# Germanosilicide tie line and germanium rejection: response to a changed condition

## The system and the question

A nickel germanosilicide $\mathrm{Ni(Si}_{1-u}\mathrm{Ge}_u)$ touches an alloy $\mathrm{Si}_{1-x}\mathrm{Ge}_x$. The pair $(u,x)$ of compositions in mutual equilibrium forms the ends of a tie line. In the reference state the alloy has $x$ = 0.3 and the temperature is 600 °C, or $T$ = 873.15 K. The alloy is so large that exchange with the silicide leaves $x$ unchanged.

Starting each time from this reference state, one condition is changed:

- **(a)** The temperature is lowered to 500 °C.
- **(b)** The germanium fraction of the alloy is raised to $x$ = 0.5.
- **(c)** The large alloy is replaced by a closed layer with initial germanium fraction $x_0$ = 0.3. A fraction $f$ = 0.5 of its silicon and germanium atoms ends up in the silicide.
- **(d)** Ideal mixing in the alloy is replaced by a regular solution with a positive interaction energy.

In which direction does $u$ move, and by how much?

## The equilibrium condition

Both phases are stress-free and uniform, and interface energy is left out. The silicide keeps one nickel atom per silicon or germanium atom. Silicon and germanium mix ideally on their shared sites in the silicide and, except in (d), in the alloy.

Let one germanium atom pass from the alloy into the silicide while one silicon atom passes back:

$$
\mathrm{NiSi}+\mathrm{Ge(alloy)}\rightleftharpoons \mathrm{NiGe}+\mathrm{Si(alloy)} .
$$

The exchange conserves the number of nickel atoms and the number of sites in each phase. At equilibrium it leaves the total Gibbs energy stationary, so

$$
\mu_{\mathrm{NiGe}}-\mu_{\mathrm{NiSi}}=\mu_{\mathrm{Ge}}-\mu_{\mathrm{Si}} .
$$

Define $\Delta G$ as the formation free energy of NiGe minus that of NiSi, per formula unit. Both are counted from pure nickel and from pure silicon and germanium in the crystal structure of the alloy, at the temperature $T$. The standard potentials of the elements then cancel, which leaves

$$
\Delta G+kT\ln\frac{u}{1-u}=kT\ln\frac{x}{1-x}.
$$

With $\kappa=e^{-\Delta G/kT}$ this becomes

$$
\frac{u}{1-u}=\kappa\,\frac{x}{1-x},\qquad
u=\frac{\kappa x}{1-x+\kappa x}.
$$

For $\Delta G>0$ the factor $\kappa$ is below 1, so $u<x$ for every $0<x<1$. Silicide that forms from the alloy then takes up less germanium than the alloy held, and the remainder is rejected into the alloy.

The model uses $\Delta G=\Delta H-T\Delta S$ with temperature-independent assumed values $\Delta H$ = 0.14 eV and $\Delta S$ = 0.02 meV/K per formula unit. At the reference temperature these give $\Delta G$ = 0.123 eV and $\kappa$ = 0.196. The reference silicide therefore has

$u$ = 0.0776, against $x$ = 0.3 in the alloy.

All compositions below belong to this model.

## Prediction by reasoning

### A common measure of the response

Write $L(y)=\ln[y/(1-y)]$. The equilibrium condition is then a sum:

$$
L(u)=L(x)-\frac{\Delta H}{kT}+\frac{\Delta S}{k}.
$$

Each change shifts $L(u)$ by some amount $\delta$. Since $du/dL=u(1-u)$, the first estimate is

$$
\delta u\approx u(1-u)\,\delta ,
$$

with $u$ taken in the reference state. The second derivative is $d^2u/dL^2=u(1-u)(1-2u)$, which is positive for $u<1/2$. The curve $u(L)$ therefore lies above its tangent in that range. The estimate makes a rise too small and a fall too large in magnitude, as long as $u$ stays below $1/2$.

### (a) Lower temperature

Putting germanium into the silicide in exchange for silicon absorbs the heat $\Delta H>0$, because ideal mixing adds no heat. Cooling favours the reverse exchange, so $u$ falls and rejection becomes stronger. The shift is

$$
\delta_a=-\frac{\Delta H}{k}\left(\frac1{T'}-\frac1T\right),
$$

where $T'$ is the new temperature. The entropy term has dropped out. The sign of the temperature response thus follows $\Delta H$, whereas the sign of $x-u$ follows $\Delta G$. If $\Delta H$ were zero and $\Delta S$ negative, germanium would still be rejected, but the tie line would not move with temperature.

Here $\delta_a$ = −0.241, and the estimated change in $u$ is −0.0172.

### (b) More germanium in the alloy

A larger $x$ raises the exchange potential $\mu_{\mathrm{Ge}}-\mu_{\mathrm{Si}}$ of the alloy, so $u$ rises. The factor $\kappa$ is unchanged, and the shift is

$$
\delta_b=L(x')-L(x),
$$

where $x'$ is the new alloy fraction. This gives $\delta_b$ = 0.847 and an estimated change in $u$ of 0.0606.

A rise in $u$ does not by itself mean that the two compositions approach each other. The gap $g=x-u$ has the slope

$$
\frac{dg}{dx}=1-\frac{\kappa}{[1-(1-\kappa)x]^2}.
$$

For $\kappa<1$ this slope decreases with $x$ and vanishes at

$$
x^*=\frac1{1+\sqrt\kappa},\qquad u^*=1-x^*,\qquad
g^*=\frac{1-\sqrt\kappa}{1+\sqrt\kappa}=\tanh\frac{\Delta G}{4kT}.
$$

The gap widens with $x$ below $x^*$ and narrows above it. In the model $x^*$ = 0.693 and $g^*$ = 0.386. Both the old and the new alloy fraction lie below $x^*$, so the gap widens in (b) even though $u$ rises.

### (c) A closed layer

The rejected germanium now enriches the remaining alloy. That alloy in turn sets the equilibrium composition of the silicide, so $u$ rises above its reference value. Conservation of germanium requires

$$
fu+(1-f)x=x_0,\qquad\text{or}\qquad x=x_0+f(x-u).
$$

For a first estimate, put the reference gap on the right-hand side. This gives $x\approx$ 0.411, a shift $\delta_c\approx$ 0.488 and an estimated change in $u$ of 0.0349.

This estimate is low for two reasons. The gap widens as $x$ grows towards $x^*$, so the true enrichment exceeds the estimated one. In addition, the tangent understates the rise in $u$.

### (d) Interaction in the alloy

Let the alloy gain an excess Gibbs energy $\Omega x(1-x)$ per atom, with an assumed $\Omega$ = 0.05 eV. For a Gibbs energy $G_{\mathrm a}(x)$ per atom, $\mu_{\mathrm{Ge}}-\mu_{\mathrm{Si}}=dG_{\mathrm a}/dx$. The exchange potential therefore gains $\Omega(1-2x)$, and

$$
\delta_d=\frac{\Omega(1-2x)}{kT}.
$$

For $\Omega>0$ and $x<1/2$ this is positive. Germanium, the minority species, is held less favourably in the alloy, and more of it enters the silicide. At $x=1/2$ the effect vanishes, and for $x>1/2$ its sign is reversed.

The alloy remains a single phase, because

$$
\frac{d^2G_{\mathrm a}}{dx^2}=\frac{kT}{x(1-x)}-2\Omega\ge 4kT-2\Omega>0
$$

for the assumed $\Omega$. The shift is $\delta_d$ = 0.266, and the estimated change in $u$ is 0.0190.

## Calculation

For (a), (b) and (d) the shift $\delta$ is known without approximation within the model. It multiplies the ratio $u/(1-u)$ by $e^\delta$, so the new silicide fraction is

$$
u'=\frac{u\,e^\delta}{1-u+u\,e^\delta}.
$$

For (c) the equilibrium condition and the conservation of germanium must hold together. Inserting $u(x)$ into the balance and multiplying by $1-(1-\kappa)x$ gives

$$
Ax^2-Bx+x_0=0,
$$

$$
A=(1-f)(1-\kappa),\qquad B=1-f+f\kappa+(1-\kappa)x_0 .
$$

The left-hand side equals $x_0>0$ at $x=0$ and $-\kappa(1-x_0)<0$ at $x=1$. With $A>0$, the root between 0 and 1 is the smaller one:

$$
x=\frac{B-\sqrt{B^2-4Ax_0}}{2A}.
$$

The remaining alloy reaches $x$ = 0.458, and the silicide in equilibrium with it has $u$ = 0.142.

| Change | Estimated change in $u$ | Calculated change in $u$ | New $u$ |
|---|---:|---:|---:|
| (a) cooling to 500 °C | −0.0172 | −0.0156 | 0.0620 |
| (b) alloy at $x$ = 0.5 | 0.0606 | 0.0865 | 0.164 |
| (c) closed layer, $f$ = 0.5 | 0.0349 | 0.0646 | 0.142 |
| (d) interaction in the alloy | 0.0190 | 0.0213 | 0.0989 |

All four signs agree with the reasoning. The three rises exceed their estimates, and the fall in (a) is smaller in magnitude than its estimate. In (a), (b) and (d) the difference comes from the curvature of $u(L)$ alone; in (c) the underestimated enrichment of the alloy adds to it. For the changes chosen, the magnitude of the response decreases in the order (b), (c), (d), (a).

## What moves the tie line and what selects another

Changes (b) and (c) leave $\kappa$ as it was. They select another tie line from the same family, one that ends at a richer alloy. Change (a) alters $\kappa$ itself, so the silicide composition changes at a fixed alloy composition. Change (d) also does this, through a factor that depends on $x$:

$$
\frac{u}{1-u}=\frac{x}{1-x}\exp\left[-\frac{\Delta G-\Omega(1-2x)}{kT}\right].
$$

In case (d) germanium is rejected when $\Delta G>\Omega(1-2x)$. The assumed values satisfy this condition at $x$ = 0.3, so the interaction weakens the rejection without reversing it.

Cooling from 600 °C to 500 °C lowers the equilibrium curve $u(x)$ at every alloy composition between the pure ends, whereas the interaction with $\Omega$ = 0.05 eV at 600 °C raises it below $x=1/2$ and lowers it above. Changes (b) and (c) leave the reference curve in place and move along it to a larger $x$. All three equilibrium curves stay below the line $u=x$ between the pure ends, so germanium is rejected in each case.

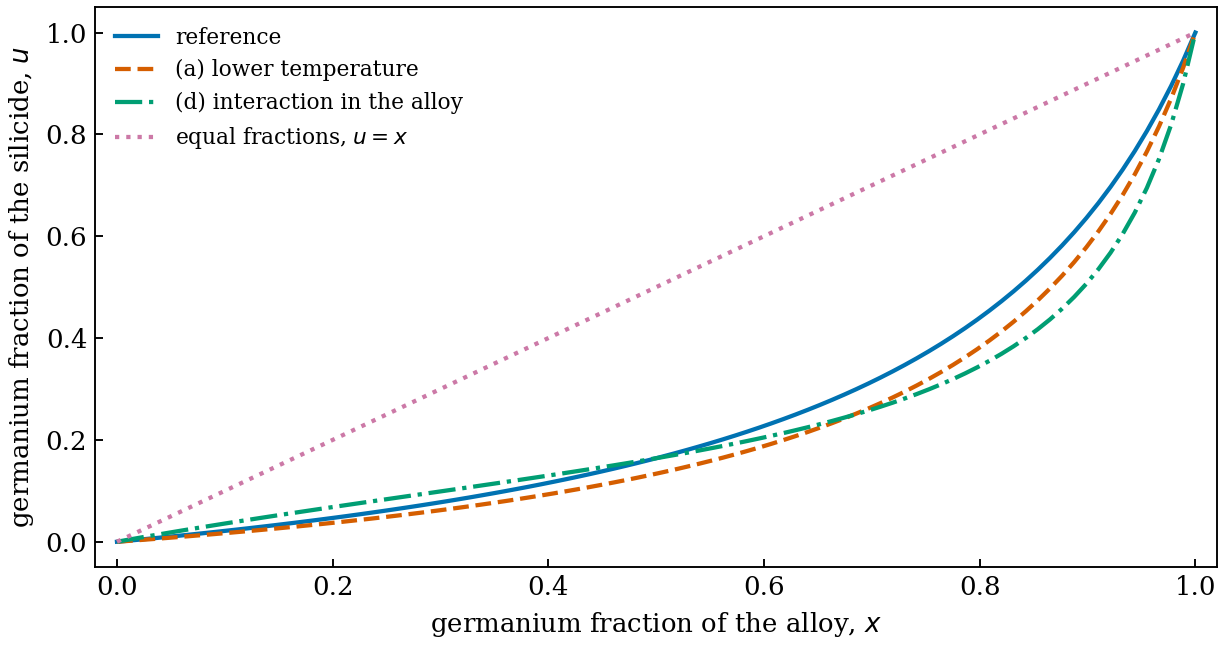

The closed layer has a further limit. As $f\to1$, the term $(1-f)x$ in the germanium balance vanishes because $x\le1$, and $u\to x_0$. Complete conversion thus returns all the rejected germanium to the silicide, whatever the value of $\Delta G$. At partial conversion with $\Delta G>0$, the balance places $x_0$ between the two compositions: $u<x_0<x$.